\paragraph{Beside the model: what is being assumed.}
Resistance is read on $n$ copper lines from each of $a$ lots, with $a,n\ge 2$:
\begin{equation}
y_{ij}=\mu+A_i+e_{ij},\qquad A_i\sim N(0,\sigma_A^2),\quad e_{ij}\sim N(0,v),
\end{equation}
all $A_i$ and $e_{ij}$ being independent. Two lines of one lot then have covariance $c=\sigma_A^2$, so $c\ge 0$. This sign is the assumption examined here. Without it, the lots remain independent and normal, and each lot has covariance matrix $vI+cJ$, where $J$ is the $n\times n$ matrix of ones. Its eigenvalues are $v$, repeated $n-1$ times, and
\begin{equation}
\lambda=v+nc .
\end{equation}
A positive definite matrix requires $v>0$ and $\lambda>0$, which admits $c>-v/n$. The variance model requires more, namely $\lambda\ge v$.

\paragraph{Beside the posterior: where the sign enters.}
Let $S_A$ and $S_E$ be the between-lot and within-lot sums of squares, with $\nu_A=a-1$ and $\nu_E=a(n-1)$ degrees of freedom. Take the prior density proportional to $1/(v\lambda)$ in $(\mu,v,c)$. The likelihood carries $\lambda^{-a/2}v^{-\nu_E/2}$, and integration over $\mu$ returns a factor $\lambda^{1/2}$. Since $dc=d\lambda/n$ at fixed $v$,
\begin{equation}
p(v,\lambda\mid y)\propto v^{-\nu_E/2-1}e^{-S_E/2v}\;\lambda^{-\nu_A/2-1}e^{-S_A/2\lambda}.
\end{equation}
On the quadrant $v,\lambda>0$ this is a product of two scaled inverse chi-square densities, so $v$ and $\lambda$ are independent. The assumption $c\ge0$ leaves the formula alone and cuts the support to $\lambda>v$ (the boundary has probability zero). That support is not a product set, so the truncated pair is dependent.

\paragraph{Beside the normalizing constant: why an $F$ probability.}
Before truncation, $U_A=S_A/\lambda$ and $U_E=S_E/v$ are independent chi-squares with $\nu_A$ and $\nu_E$ degrees of freedom. The event $\lambda>v$ is $U_A/U_E<S_A/S_E$. Dividing each sum by its degrees of freedom gives
\begin{equation}
P(\lambda>v)=P\!\left(F_{\nu_A,\nu_E}<f\right),\qquad f=\frac{MS_A}{MS_E}.
\end{equation}
Write $\alpha=\nu_A/2$, $\beta=\nu_E/2$, $T=S_A+S_E$ and $x=S_E/T$. Because $U_E/(U_A+U_E)$ has a beta distribution with parameters $(\beta,\alpha)$, the probability cut away is
\begin{equation}
Q_{\alpha,\beta}=\frac{x^{\beta}}{B(\alpha,\beta)}\int_0^1u^{\beta-1}(1-xu)^{\alpha-1}\,du .
\end{equation}

\paragraph{Beside the posterior mean: the effect of dropping the sign.}
Let $\alpha,\beta>1$, so that the means exist. Without truncation they are $m_\lambda=S_A/(\nu_A-2)$ and $m_v=S_E/(\nu_E-2)$, and $E_0[c]=(m_\lambda-m_v)/n$. With truncation, a factor $\lambda$ in the integrand lowers $\alpha$ by one, and a factor $v$ lowers $\beta$ by one. Hence
\begin{equation}
E_+[c]=\frac{m_\lambda(1-Q_{\alpha-1,\beta})-m_v(1-Q_{\alpha,\beta-1})}{n\,(1-Q_{\alpha,\beta})},
\end{equation}
and the difference $D=E_+[c]-E_0[c]$ is
\begin{equation}
D=\frac{m_\lambda(Q_{\alpha,\beta}-Q_{\alpha-1,\beta})-m_v(Q_{\alpha,\beta}-Q_{\alpha,\beta-1})}{n\,(1-Q_{\alpha,\beta})}.
\end{equation}
Dropping the sign assumption changes the posterior mean of $c$ by $-D$.

\paragraph{Beside ``large $F$'': the first correction.}
Large $f$ means small $x$, since $x=\nu_E/(\nu_E+\nu_A f)$. Hold $T$, $\alpha$ and $\beta$ fixed and let $x\to0$. With $B=B(\alpha,\beta)$,
\begin{equation}
Q_{\alpha,\beta}\sim\frac{x^\beta}{\beta B},\qquad
Q_{\alpha-1,\beta}\sim\frac{\alpha-1}{\alpha+\beta-1}\,\frac{x^\beta}{\beta B},\qquad
Q_{\alpha,\beta-1}\sim\frac{x^{\beta-1}}{(\alpha+\beta-1)B}.
\end{equation}
The last tail is one power of $x$ larger, but it multiplies $m_v=Tx/[2(\beta-1)]$. It therefore contributes at the same order as the terms with $m_\lambda\sim T/[2(\alpha-1)]$. Adding them,
\begin{equation}
D\sim\frac{T x^\beta}{2nB(\alpha+\beta-1)}\left[\frac1{\alpha-1}+\frac1{\beta-1}\right]
=\frac{T x^\beta(\alpha+\beta-2)}{2nB(\alpha+\beta-1)(\alpha-1)(\beta-1)} .
\end{equation}
This is positive, so dropping the assumption lowers the mean. Relative to $E_0[c]\sim T/[2n(\alpha-1)]$,
\begin{equation}
\frac{D}{E_0[c]}\sim\frac{(\alpha+\beta-2)\,x^\beta}{(\alpha+\beta-1)(\beta-1)B},\qquad x\sim\frac{\beta}{\alpha f}.
\end{equation}
In this limit, doubling $f$ divides the relative correction by $2^\beta$.

\paragraph{Beside the copper lines: the size.}
Take constructed readings from $a=$ 8 lots with $n=$ 2 lines each, giving $MS_A=$ 12 $\Omega^2$ and $MS_E=$ 0.5 $\Omega^2$. Then $f=$ 24 and $x=$ 0.0455. The probability cut away is 91.3 parts per million.

Without the sign assumption the posterior mean of $c$ is 8.07 $\Omega^2$. The full formula gives $D=$ 845 $(\mathrm{m}\Omega)^2$, while the leading term gives 994 $(\mathrm{m}\Omega)^2$, which is larger by 17.7 percent. Relative to $E_0[c]$, the full correction is 105 parts per million. For these readings, dropping $c\ge0$ therefore lowers the estimated lot variance by less than one part in a thousand.

The full correction $D$ is compared with its leading term in the figure, both divided by $E_0[c]$, as $MS_A$ varies with $a=$ 8, $n=$ 2 and $MS_E=$ 0.5 $\Omega^2$ held fixed. The leading term lies above the full correction, and the two curves draw together as both fall steeply with increasing $MS_A$.

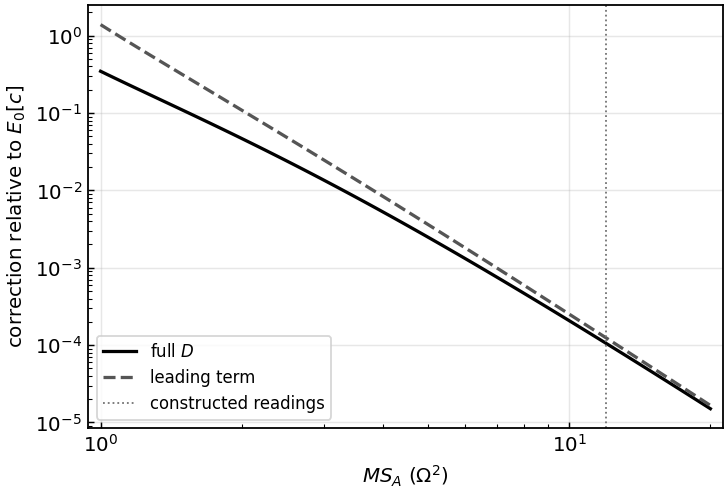

